# Spin degeneracy in the 0–1 Coulomb peak: what a Zeeman splitting changes

A spin-degenerate dot level gives a conductance peak that is displaced from the Fermi energy and, when the tunnelling rates to the two leads differ, saturated currents that depend on the bias direction. This page drops one assumption behind these results, the equality of the two spin energies. For a splitting $\Delta=g\mu_B B$ and $s=\Delta/kT$, the outcome is:

- The peak moves to a mean level energy higher by $\frac{2-\sqrt2}{4}s^2\,kT$, to order $s^2$.
- The peak height falls by the fraction $\frac{3\sqrt2-4}{4}s^2$, to order $s^2$.
- The saturated currents stay the same, provided both spin levels lie deep inside the bias window.

## Model and conventions

The model dot in Si has one orbital and one valley state, so it is empty or holds one electron of either spin. Double occupation is excluded (large $U$). The leads are unpolarised and in equilibrium. Tunnelling is sequential, $\hbar(\Gamma_L+\Gamma_R)\ll kT$, and there are no spin flips on the dot.

$\Gamma_L$ and $\Gamma_R$ are tunnelling rates per spin, in inverse seconds, independent of energy and spin. The charge unit $e$ is positive, and $I$ is $e$ times the net electron flow from L to R. The spin levels are

$$\varepsilon_\uparrow=\varepsilon+\Delta/2,\qquad \varepsilon_\downarrow=\varepsilon-\Delta/2 .$$

The gate moves $\varepsilon$, and the field leaves $\varepsilon$ unchanged. Energies are scaled as $x=(\varepsilon-E_F)/kT$.

## The current before any assumption about the splitting

Let $p_0$ and $p_\sigma$ be the probabilities of the empty dot and of spin $\sigma$. The net flow from lead $\alpha$ into spin $\sigma$ is

$$\Gamma_\alpha\left[f_\alpha(\varepsilon_\sigma)\,(p_0+p_\sigma)-p_\sigma\right].$$

In the steady state the flows from L and R into each spin state add to zero. Eliminating the isolated $p_\sigma$ gives

$$I=e\,\gamma\sum_\sigma\left[f_L(\varepsilon_\sigma)-f_R(\varepsilon_\sigma)\right](p_0+p_\sigma),\qquad \gamma=\frac{\Gamma_L\Gamma_R}{\Gamma_L+\Gamma_R}.$$

For a small bias $V$ that raises the electron energies in L by $eV$, the bracket is $(eV/kT)f_\sigma(1-f_\sigma)$, with $f_\sigma$ the equilibrium Fermi function at $\varepsilon_\sigma$. The probabilities can then take their equilibrium values, for which $p_\sigma/p_0=f_\sigma/(1-f_\sigma)$ and $p_0+p_\sigma=p_0/(1-f_\sigma)$. Hence

$$G=\frac{e^2}{kT}\,\gamma\,F,\qquad F=p_0\,(f_\uparrow+f_\downarrow),\qquad p_0=\frac{1}{1+2e^{-x}\cosh(s/2)}.$$

## Where the assumption enters

Setting $s=0$ acts in two places. The two Fermi functions become one function $f$, and the two Boltzmann weights in $p_0$ become equal, so that $p_0=(1-f)/(1+f)$. The result is

$$F_0=\frac{2f(1-f)}{1+f}.$$

Its derivative vanishes when $f^2+2f-1=0$, so $f=\sqrt2-1$. Since $e^x=1/f-1=\sqrt2$, the peak lies at

$$\varepsilon-E_F=\tfrac12 kT\ln2,\qquad F_0^{\max}=2(\sqrt2-1)^2=0.343.$$

The displacement comes from the two ways to fill the dot against the single way to empty it. A splitting makes these two ways unequal.

## First correction to the peak

With $y=e^{-x}$ and $c=\cosh(s/2)$, adding the two Fermi functions gives

$$F=\frac{2y(c+y)}{(1+2cy)(1+2cy+y^2)}.$$

The field enters through $c$ alone, and $c-1=s^2/8$ to leading order. The first correction is therefore quadratic in the field.

**Position.** Setting $\partial F/\partial y=0$ and clearing the denominator gives

$$Q(y,c)=c+2y-(4c^3-3c)y^2-4c^2y^3-2cy^4=0 .$$

For $c\ge1$ the coefficients change sign once, so by Descartes' rule there is one positive root. $F$ is positive and vanishes for $y\to0$ and $y\to\infty$, so this root is the single maximum.

At $c=1$ the polynomial factors as $(1+y)^2(1-2y^2)$, which returns $y=1/\sqrt2$. At that point

$$\frac{\partial Q}{\partial c}=-(4+2\sqrt2),\qquad \frac{\partial Q}{\partial y}=-(4+3\sqrt2).$$

Implicit differentiation gives $dy/dc=-(4+2\sqrt2)/(4+3\sqrt2)$. Dividing by $y$ gives $d\ln y/dc=-(4-2\sqrt2)$. With $x=-\ln y$ and $c-1=s^2/8$,

$$x_{\rm peak}=\tfrac12\ln2+\frac{2-\sqrt2}{4}\,s^2+O(s^4).$$

**Height.** At a maximum, a small shift in $y$ does not change $F$ to first order. The derivative with respect to $c$ at fixed $y$ is then sufficient:

$$\left.\frac{\partial\ln F}{\partial c}\right|_{c=1}=\frac{1}{1+y}-\frac{2y}{(1+y)^2}-\frac{2y}{1+2y}=8-6\sqrt2\quad\text{at }y=\tfrac{1}{\sqrt2}.$$

Multiplication by $s^2/8$ gives

$$F^{\max}=2(\sqrt2-1)^2\left[1-\frac{3\sqrt2-4}{4}\,s^2+O(s^4)\right].$$

The two numerical coefficients are 0.146 for the position and 0.0607 for the height.

## Size when the splitting is comparable to $kT$

Take a temperature of 1.5 K and an assumed $g$ factor of 2 for the model dot. Then $kT$ is 0.129 meV. At 1 T the splitting is 0.116 meV, or $s=0.896$.

The first-order formulas move the peak by 0.0152 meV in $\varepsilon$ and lower it by 4.87 percent. The table compares them with the root of $Q$ and the value of $F$ there, labelled "full". Shifts are in units of $kT$, measured from $\frac12\ln2$. The last column gives the position of the lower spin level at the peak.

| $B$ (T) | $s$ | shift, first order | shift, full | height loss, first order (%) | height loss, full (%) | $(\varepsilon_\downarrow-E_F)/kT$ at peak |
|---|---|---|---|---|---|---|
| 0.5 | 0.448 | 0.0294 | 0.0294 | 1.22 | 1.19 | 0.152 |
| 1 | 0.896 | 0.117 | 0.118 | 4.87 | 4.41 | 0.0165 |
| 1.5 | 1.34 | 0.264 | 0.263 | 10.9 | 8.80 | −0.0620 |
| 2 | 1.79 | 0.470 | 0.457 | 19.5 | 13.4 | −0.0916 |

In all four rows the first-order shift agrees with the full shift to within 5 percent. The first-order height loss is larger than the full loss in each row.

For a conductance scale, assume $\Gamma_L=10^{9}$ s⁻¹ and $\Gamma_R=2.5 \times 10^{8}$ s⁻¹. Then $\hbar(\Gamma_L+\Gamma_R)$ is below one hundredth of $kT$, as sequential tunnelling requires. The peak conductance is 0.00220 $e^2/h$ without the field and 0.00210 $e^2/h$ at 1 T, from the full expression. If the degenerate formula is used to extract $\gamma$ from the latter peak, the extracted value is too small by the full height loss, 4.41 percent.

## The reference energy matters

The shift above is measured from the mean level. Relative to the lower spin level, the peak position is $x_{\rm peak}-s/2$, which starts with a term linear in the field:

$$\frac{\varepsilon_\downarrow-E_F}{kT}=\tfrac12\ln2-\frac{s}{2}+\frac{2-\sqrt2}{4}s^2+O(s^4).$$

The lower level sits at the Fermi energy when $y=e^{-s/2}$. Put this into $Q=0$, use $4c^3-3c=\cosh(3s/2)$, and write $t=e^s$. The condition reduces to

$$3t^2-6t-5=0,\qquad s=\ln\left(1+\sqrt{8/3}\right)=0.968.$$

For the model dot this is a field of 1.08 T. The last column of the table changes sign between 1 T and 1.5 T accordingly. A displacement of $\frac12kT\ln2$ can therefore not be assigned to the lower level once $s$ is near one.

The field $B$ is varied at a fixed temperature of 1.5 K and $g=2$, and the curves give the mean level and the lower spin level at the conductance peak. The mean level rises with the field, while the lower level falls from the same starting value and crosses the Fermi energy at 1.08 T. The first-order curve for the mean level follows the full one at small fields and lies visibly above it at the right edge.

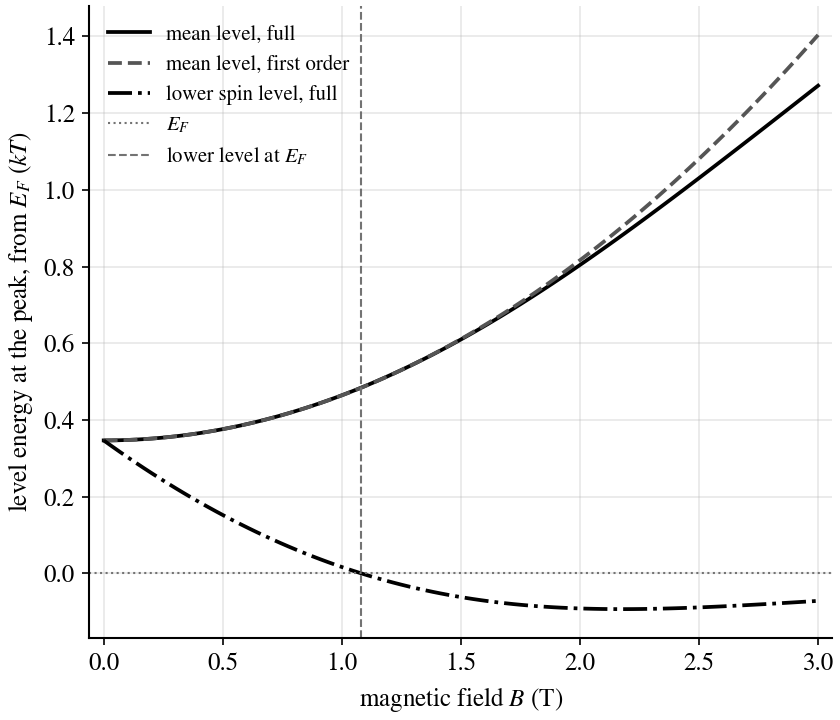

For $s\to\infty$ at fixed $\varepsilon_\downarrow$, the upper level drops out of both the numerator and $p_0$. Then $F\to f_\downarrow(1-f_\downarrow)$, with its maximum of $1/4$ at $\varepsilon_\downarrow=E_F$.

## Current asymmetry

For entry from L, let the drain be empty at both level energies, $f_R=0$. The steady state gives

$$I=e\Gamma_R\frac{S}{1+S},\qquad S=\sum_\sigma\frac{\Gamma_Lf_L(\varepsilon_\sigma)}{\Gamma_R+\Gamma_L[1-f_L(\varepsilon_\sigma)]}.$$

When $f_L=1$ for both spins, $S=2\Gamma_L/\Gamma_R$. This and the same step with L and R exchanged give the magnitudes

$$I_{\rm from\,L}=\frac{2e\Gamma_L\Gamma_R}{2\Gamma_L+\Gamma_R},\qquad I_{\rm from\,R}=\frac{2e\Gamma_L\Gamma_R}{\Gamma_L+2\Gamma_R}.$$

Equal energies were not needed here. The factor 2 requires that both spin levels can be filled from the source. With the assumed rates the currents are 35.6 pA and 53.4 pA, with or without the splitting.

The splitting enters through the approach to saturation. Let the source Fermi energy lie $m\,kT$ above $\varepsilon$. To first order in $e^{-m}$, the empty fractions $1-f_L(\varepsilon_\sigma)$ are $e^{-m\pm s/2}$, and their sum is $2e^{-m}\cosh(s/2)$. Expanding $S/(1+S)$ gives

$$I=I_{\rm from\,L}\left[1-\frac{\Gamma_L+\Gamma_R}{2\Gamma_L+\Gamma_R}\,e^{-m}\cosh(s/2)\right].$$

The missing current grows by the factor $\cosh(s/2)$, or $1+s^2/8$ to first order in $s^2$. At $m=6$ and 1 T it rises from 0.138 to 0.152 percent of the saturated value. At the same $m$ for both directions, the expression with $S$ shows that the splitting lowers the ratio $I_{\rm from\,R}/I_{\rm from\,L}$ by 0.00722 percent.

In this model, a splitting comparable to $kT$ thus changes the linear-response peak at the level of the table, while the saturated asymmetry keeps its degenerate value.